## The zero initial width of a line spike

Consider ions that strike an interface at random, uniformly distributed points. Each leaves a straight heat spike along the interface normal, with energy $e_l$ per length. The medium starts at zero temperature and has constant conductivity $\kappa$ and heat capacity $C$ per volume, equal on both sides. Each spike cools before another overlaps it. Atoms make independent jumps of length $b$ in isotropic directions at the rate $\nu e^{-Q/k_BT}$, so that $D=(b^2\nu/6)\,e^{-Q/k_BT}$. With $Dt$ denoting the time integral of $D$ averaged over the interface, and $\Phi$ the fluence,

$$M\equiv\frac{Dt}{\Phi}=\frac{b^2\nu}{6}\int_0^\infty dt\int_0^\infty 2\pi r\,dr\;e^{-Q/k_BT(r,t)} .$$

The assumption examined here is that all the heat starts on a line of zero width.

### Where the width enters

Let the initial profile instead be a Gaussian of $1/e$ radius $w$. The heat equation then gives

$$T=\frac{e_l}{\pi C q}\,e^{-r^2/q},\qquad q=w^2+\frac{4\kappa t}{C}.$$

This is the zero-width solution at the later time $t+Cw^2/(4\kappa)$. A finite width therefore removes the first interval $Cw^2/(4\kappa)$ from the zero-width history.

Substitute $y=e^{r^2/q}$ and $x=\pi CQq/(k_Be_l)$. Then $2\pi r\,dr=\pi q\,dy/y$ and $dt=(C/4\kappa)\,dq$, which gives

$$M=\frac{b^2\nu k_B^2e_l^2}{24\pi\kappa CQ^2}\int_\tau^\infty x\,E_1(x)\,dx,\qquad E_1(x)=\int_1^\infty\frac{e^{-xy}}{y}\,dy .$$

The width appears in the lower limit,

$$\tau=\frac{\pi Cw^2Q}{k_Be_l}=\frac{Q}{k_BT_m},$$

where $T_m=e_l/(\pi Cw^2)$ is the initial temperature on the axis. For $w=0$ the integral is $\int_1^\infty y^{-3}dy=1/2$, and

$$M_0=\frac{b^2\nu k_B^2e_l^2}{48\pi\kappa CQ^2}.$$

### The first correction

For finite width,

$$\frac{M}{M_0}=1-2\int_0^\tau xE_1(x)\,dx=(1+\tau)e^{-\tau}-\tau^2E_1(\tau).$$

Since $E_1>0$, the finite width lowers the mixing rate. Inserting $E_1(x)=-\gamma-\ln x+O(x)$, with $\gamma$ Euler's constant, yields

$$\frac{M}{M_0}=1-\tau^2\left[\ln\frac1\tau-\gamma+\frac12\right]+O(\tau^3).$$

Because $M_0\tau^2=\pi b^2\nu Cw^4/(48\kappa)$, the leading absolute loss depends on $e_l$ and $Q$ through the logarithm alone.

### Size in a model bilayer

Represent a hafnium–nickel bilayer under xenon ions by a homogeneous model medium. The assumed parameters are $e_l=$ 3000 eV/nm, $w=$ 1.5 nm, $C=$ 3 × 10⁶ J/(m³ K), $\kappa=$ 10 W/(m K), $Q=$ 0.5 eV, $\nu=$ 10¹³ s⁻¹ and $b=$ 0.25 nm. The results belong to this model, not to measured hafnium or nickel.

The initial axial temperature is 2.27 × 10⁴ K, so $\tau=$ 0.256.

| Quantity | Value |
|---|---|
| Zero-width rate $M_0$ | 0.948 nm⁴ |
| Finite-width rate $M$ | 0.858 nm⁴ |
| Reduction, leading term | 8.42 % |
| Reduction, full expression | 9.49 % |

The leading term supplies 88.8 % of the full reduction. The reduction does not depend on $\kappa$, $\nu$ or $b$, since these cancel in $M/M_0$; it is set by $\tau$ alone.

The expansion of $M/M_0$ for small $\tau$, cut off after its leading correction, is plotted with the full expression against $\tau$, the only parameter; the vertical line marks the model bilayer at $\tau=$ 0.256. The two curves merge at small $\tau$ and separate as $\tau$ grows. The truncated expansion turns upward beyond $\tau=$ 0.561, while the full ratio keeps falling.

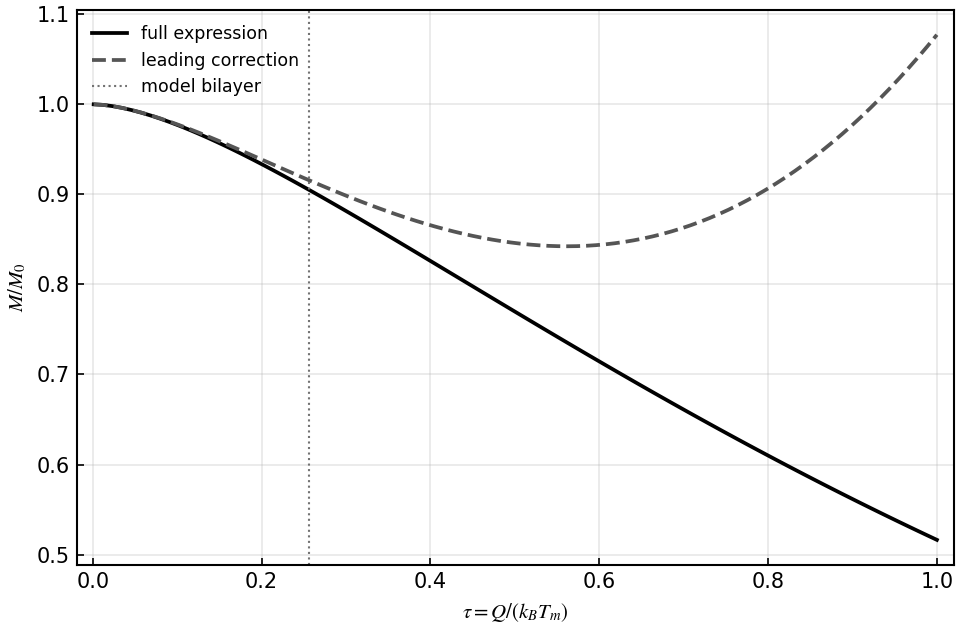

